Dear colleague,

In the smallest charge-transfer model of the V 2p photoemission of your V$_2$O$_3$ memory film, the distance between main line and satellite depends on two numbers: the energy difference of two configurations, and an effective hybridisation $T_{\rm eff}$. The second number collects the metal–oxygen hopping of all empty 3d spin-orbitals. I derive it below from the two Slater–Koster integrals, and then the distance from it.

## 1. Premises and conventions

**Geometry.** One metal ion sits at the origin of a regular octahedron, with six equal ligands on the axes $\pm x,\pm y,\pm z$. The film is modelled by such a cluster.

**One-electron part.** The basis consists of the five real d orbitals and three real p orbitals on each ligand, all orthonormal. The ligand p orbitals share one energy and do not hop among themselves. Metal–ligand hopping, through the one-electron Hamiltonian $\hat f$, is of two-centre form: each bond has full rotational symmetry about its own axis. With p at the origin and d at a point on the positive $z$ axis, I define

$$(pd\sigma)=\langle p_z|\hat f|d_{3z^2-r^2}\rangle,\qquad (pd\pi)=\langle p_x|\hat f|d_{zx}\rangle .$$

**Many-electron part.** The reference configuration is $d^n$ with all ligand p orbitals full. One electron may move from ligand to metal, giving $d^{n+1}\underline L$, where $\underline L$ is a ligand hole; configurations with more ligand holes are left out. All $d^n$ states have energy $0$ and all $d^{n+1}\underline L$ states have energy $\Delta>0$ before hybridisation. Multiplet splittings and a bare crystal field are thus omitted.

**Core hole.** A 2p hole with fixed $j$ costs $\varepsilon_j$, attracts each d electron with energy $-Q$ (with $Q>0$), and leaves the hopping and the ligand energies unchanged. No term changes $j$, so everything below holds separately for $j=3/2$ and $j=1/2$.

## 2. What one ligand sees

Put the ligand on the positive $z$ axis of the metal. Angular momentum about the bond is conserved, so $p_z$ couples to $d_{3z^2-r^2}$, $p_x$ to $d_{zx}$ and $p_y$ to $d_{yz}$. The orbitals $d_{xy}$ and $d_{x^2-y^2}$ have two units of angular momentum about the bond and find no p partner. Call the couplings

$$s=\langle d_{3z^2-r^2}|\hat f|p_z\rangle,\qquad t=\langle d_{zx}|\hat f|p_x\rangle .$$

Here the ligand lies above the metal, whereas in the definitions of $(pd\sigma)$ and $(pd\pi)$ it lies below. The reflection $z\to-z$ connects the two arrangements. It reverses $p_z$ and $d_{zx}$ and keeps $p_x$ and $d_{3z^2-r^2}$. Hence $s=-(pd\sigma)$ and $t=-(pd\pi)$.

For a ligand in another direction $u$, rotate the whole bond. Let $\sigma_u$ be the p orbital along the bond with its positive lobe pointing away from the metal. It couples to $d_{3u^2-r^2}$ with strength $s$. A p orbital along $e$, perpendicular to $u$, couples to $d_{ue}$ with strength $t$. For the opposite ligand $u\to-u$, which leaves $d_{3u^2-r^2}$ unchanged and reverses $d_{ue}$.

## 3. The $e_g$ orbitals

With a common normalisation constant $N$, the orbitals have the angular forms $d_{3u^2-r^2}=N(3u^2-r^2)$ and $d_{x^2-y^2}=\sqrt3N(x^2-y^2)$. To find the coupling to a ligand on the $x$ axis, resolve them about $x$:

$$d_{3z^2-r^2}=-\tfrac12\,d_{3x^2-r^2}-\tfrac{\sqrt3}{2}\,d_{y^2-z^2},$$

$$d_{x^2-y^2}=\tfrac{\sqrt3}{2}\,d_{3x^2-r^2}-\tfrac12\,d_{y^2-z^2}.$$

Comparing the coefficients of $x^2$, $y^2$ and $z^2$ confirms both lines. The part $d_{y^2-z^2}$ has two units of angular momentum about $x$ and does not couple. The amplitudes with $\sigma_{\pm x}$ are therefore $-s/2$ and $+\sqrt3s/2$. Exchanging $x$ and $y$ gives $-s/2$ and $-\sqrt3s/2$ for $\sigma_{\pm y}$. On the $z$ axis they are $s$ and $0$.

Each d orbital thus couples to one particular normalised combination of ligand orbitals:

$$L_{3z^2-r^2}=\tfrac1{\sqrt3}\Big[\sigma_{+z}+\sigma_{-z}-\tfrac12(\sigma_{+x}+\sigma_{-x}+\sigma_{+y}+\sigma_{-y})\Big],$$

$$L_{x^2-y^2}=\tfrac12\big[\sigma_{+x}+\sigma_{-x}-\sigma_{+y}-\sigma_{-y}\big].$$

The squared coupling is the sum of the squared amplitudes over the ligands:

$$3z^2-r^2:\quad 2s^2+4\,\frac{s^2}{4}=3s^2,\qquad\qquad x^2-y^2:\quad 4\,\frac{3s^2}{4}=3s^2 .$$

The two results agree, as octahedral symmetry demands, and

$$V(e_g)=\sqrt3\,|(pd\sigma)| .$$

## 4. The $t_{2g}$ orbitals

Take $d_{xy}$. For the ligands on $\pm x$ it is a π orbital with partner $p_y$ and amplitude $\pm t$. For those on $\pm y$ the partner is $p_x$, again with amplitude $\pm t$. For the ligands on $\pm z$ it has no partner. So

$$L_{xy}=\tfrac12\big[p_y(+x)-p_y(-x)+p_x(+y)-p_x(-y)\big],$$

and the squared coupling is $4t^2$. Cyclic permutation of the axes gives the same value for $d_{yz}$ and $d_{zx}$:

$$V(t_{2g})=2\,|(pd\pi)| .$$

The five combinations $L_\gamma$ are mutually orthogonal. The $e_g$ pair contains σ orbitals and the $t_{2g}$ set contains π orbitals. Within $t_{2g}$ no ligand orbital appears twice. Within $e_g$ the products on the $x$ and $y$ axes cancel. The thirteen remaining ligand combinations are orthogonal to every $L_\gamma$ and do not couple to the metal. They stay full and drop out.

## 5. From orbitals to configurations: counting holes

Absorb the signs of the couplings into the $L_\gamma$, so that each $V_\gamma$ is positive. Let $a=(\gamma,\text{spin})$ label the ten d spin-orbitals and their ten ligand partners. The operator that moves an electron from ligand to metal is

$$\hat K=\sum_a V_a\,d_a^\dagger L_a ,$$

and the full hybridisation is $\hat K+\hat K^\dagger$.

Let $|0\rangle$ be a normalised $d^n$ state with full ligands and definite numbers $n(e_g)$ and $n(t_{2g})$ of electrons in the two subshells. It may be one determinant or a superposition of several. Move one electron over and back:

$$\hat K^\dagger\hat K|0\rangle=\sum_{a,b}V_bV_a\,L_b^\dagger d_b\,d_a^\dagger L_a|0\rangle .$$

After $L_a$ has acted, the ligand shell has one vacancy, in $a$. The operator $L_b^\dagger$ gives zero unless it fills that vacancy, so $b=a$. The pair $d_ad_a^\dagger$ commutes with the ligand operators, and $L_a^\dagger L_a=1$ on a full shell. This leaves

$$\hat K^\dagger\hat K|0\rangle=\sum_aV_a^2\,(1-d_a^\dagger d_a)|0\rangle .$$

The bracket counts a hole in spin-orbital $a$. With both spins included, the $e_g$ subshell has room for four electrons and the $t_{2g}$ subshell for six. Let $h(e_g)$ and $h(t_{2g})$ be the numbers of holes that $n(e_g)$ and $n(t_{2g})$ electrons leave in them. Then the sum becomes

$$\boxed{\,T_{\rm eff}^2=h(e_g)\,V(e_g)^2+h(t_{2g})\,V(t_{2g})^2\,}$$

with $\hat K^\dagger\hat K|0\rangle=T_{\rm eff}^2|0\rangle$. The squares of the couplings add, because transfers into different spin-orbitals lead to orthogonal states.

Now define, for $T_{\rm eff}>0$, the normalised state $|1\rangle=\hat K|0\rangle/T_{\rm eff}$. By construction $\hat K|0\rangle=T_{\rm eff}|1\rangle$. The boxed relation gives $\hat K^\dagger|1\rangle=T_{\rm eff}|0\rangle$. Since $\hat K|1\rangle$ has two ligand holes, it lies outside the retained configurations. All $d^{n+1}\underline L$ states are degenerate, so $|1\rangle$ is also an eigenstate of the unhybridised Hamiltonian. The pair $|0\rangle,|1\rangle$ is therefore closed, however many individual $d^{n+1}\underline L$ states went into $|1\rangle$.

## 6. The two final states

With a core hole present, the two configurations have energies

$$E(\underline c\,d^n)=\varepsilon_j-nQ,\qquad E(\underline c\,d^{n+1}\underline L)=\varepsilon_j+\Delta-(n+1)Q .$$

Their difference is $\Delta-Q$. Measured from the first, the final-state Hamiltonian is

$$H_f=\begin{pmatrix}0&T_{\rm eff}\\ T_{\rm eff}&\Delta-Q\end{pmatrix}.$$

Its characteristic equation $E^2-(\Delta-Q)E-T_{\rm eff}^2=0$ has the roots

$$E_\pm=\tfrac12\Big[(\Delta-Q)\pm\sqrt{(\Delta-Q)^2+4T_{\rm eff}^2}\Big].$$

Binding energy is final-state energy minus ground-state energy, so $E_+$ lies at higher binding energy than $E_-$ by

$$\boxed{\,S=\sqrt{(\Delta-Q)^2+4T_{\rm eff}^2}\,}$$

An empty d shell has four $e_g$ holes and six $t_{2g}$ holes, and this reads

$$S(d^0)=\sqrt{(\Delta-Q)^2+4\big[12\,(pd\sigma)^2+24\,(pd\pi)^2\big]} .$$

For any filling, $S\ge2T_{\rm eff}$, with equality at $\Delta=Q$.

The two final states avoid each other: their distance is smallest where the unhybridised configurations cross, and it grows on either side as each state approaches one of the configurations. Plotted are $E_+$ and $E_-$ against $\Delta-Q$, together with the energies without hybridisation, for a fixed $T_{\rm eff}$ = 4.70 eV, the value that follows from the assumed hopping parameters in section 8.

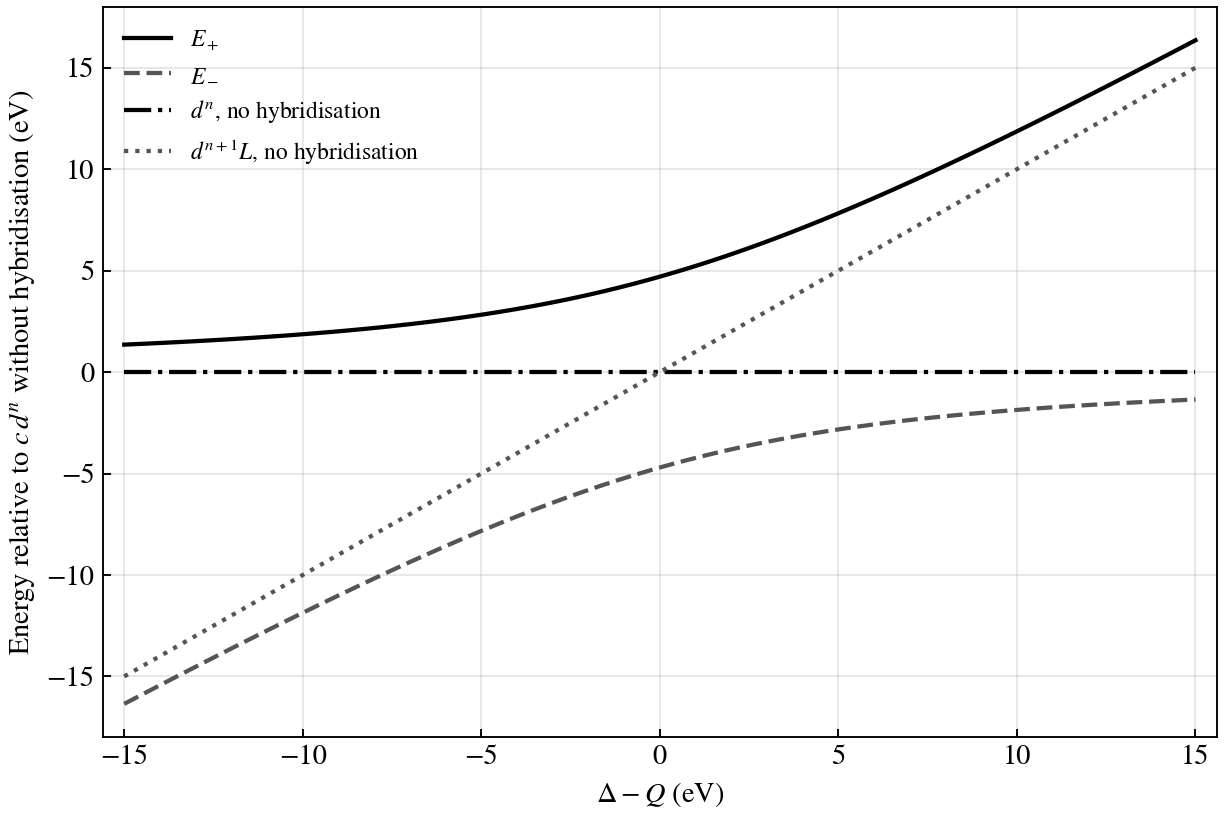

## 7. Which line is the main one

The ground state obeys the same two-state problem with $\Delta$ in place of $\Delta-Q$. Write the lower state of a matrix with diagonal $(0,D)$ and off-diagonal $T_{\rm eff}$ as $\cos\varphi\,|0\rangle-\sin\varphi\,|1\rangle$. Its energy is

$$\tfrac12D-\tfrac12\big(D\cos2\varphi+2T_{\rm eff}\sin2\varphi\big).$$

This is lowest when the vector $(\cos2\varphi,\sin2\varphi)$ points along $(D,2T_{\rm eff})$. Let $\varphi_g$ belong to $D=\Delta$ and $\varphi_f$ to $D=\Delta-Q$.

In the sudden approximation, removing the core electron leaves the valence state as it was. The weight of a final state is its squared overlap with the ground state. For the lower final state this is $\cos^2(\varphi_f-\varphi_g)=\tfrac12[1+\cos(2\varphi_f-2\varphi_g)]$. The last cosine is the scalar product of the two unit vectors, so

$$I_-=\frac12\left[1+\frac{\Delta(\Delta-Q)+4T_{\rm eff}^2}{S_g\,S}\right],\qquad S_g=\sqrt{\Delta^2+4T_{\rm eff}^2},$$

and $I_+=1-I_-$. The line at lower binding energy is the stronger one when $\Delta(\Delta-Q)+4T_{\rm eff}^2>0$. Under that condition, $S$ is the distance from the main line up to the satellite.

## 8. Vanadium in V$_2$O$_3$

Formal charge counting with O$^{2-}$ gives V$^{3+}$, that is, $d^2$. Within the model, the subshell of these two electrons follows from the hybridisation. With two d electrons in all,

$$T_{\rm eff}^2=4\big[V(e_g)^2+V(t_{2g})^2\big]-n(e_g)\big[V(e_g)^2-V(t_{2g})^2\big].$$

The lower energy $\tfrac12(\Delta-\sqrt{\Delta^2+4T_{\rm eff}^2})$ falls as $T_{\rm eff}$ grows. If $V(e_g)>V(t_{2g})$, the ground state therefore has $n(e_g)=0$. Both electrons are in $t_{2g}$, and each subshell has four holes. Hence

$$T_{\rm eff}^2=4\big[V(e_g)^2+V(t_{2g})^2\big]=12\,(pd\sigma)^2+16\,(pd\pi)^2 .$$

Compared with $d^0$ at equal hopping, the two $t_{2g}$ electrons have blocked two channels and removed $8\,(pd\pi)^2$.

For the numbers I use assumed parameters of a model cluster: $|(pd\sigma)|$ = 1.2 eV, $|(pd\pi)|$ = 0.55 eV, $\Delta$ = 5 eV and $Q$ = 6.5 eV. The steps are:

1. The orbital couplings are $V(e_g)$ = 2.08 eV and $V(t_{2g})$ = 1.10 eV. The first is larger, so the $t_{2g}^2$ assignment holds.
2. The effective hybridisation is $T_{\rm eff}$ = 4.70 eV. The $e_g$ holes supply 78.1 % of its square.
3. With the core hole, the configurations differ by $\Delta-Q$ = −1.50 eV. The negative sign puts $\underline c\,d^3\underline L$ below $\underline c\,d^2$ before hybridisation.
4. The final states lie at $E_-$ = −5.51 eV and $E_+$ = 4.01 eV relative to $\underline c\,d^2$.
5. Their distance is $S$ = 9.53 eV, which exceeds the lower bound $2T_{\rm eff}$ by 0.12 eV.
6. The weights are $I_-$ = 0.90 and $I_+$ = 0.10, so the line at lower binding energy is the main line.

In this model each of the two spin–orbit components of V 2p thus has a satellite 9.53 eV above its own main line. To go the other way, from a distance $S$ read off your spectrum and a chosen $\Delta-Q$, use

$$T_{\rm eff}^2=\tfrac14\big[S^2-(\Delta-Q)^2\big].$$

One distance fixes this one combination of $(pd\sigma)$ and $(pd\pi)$. Separating the two integrals takes a second condition, such as a chosen ratio between them.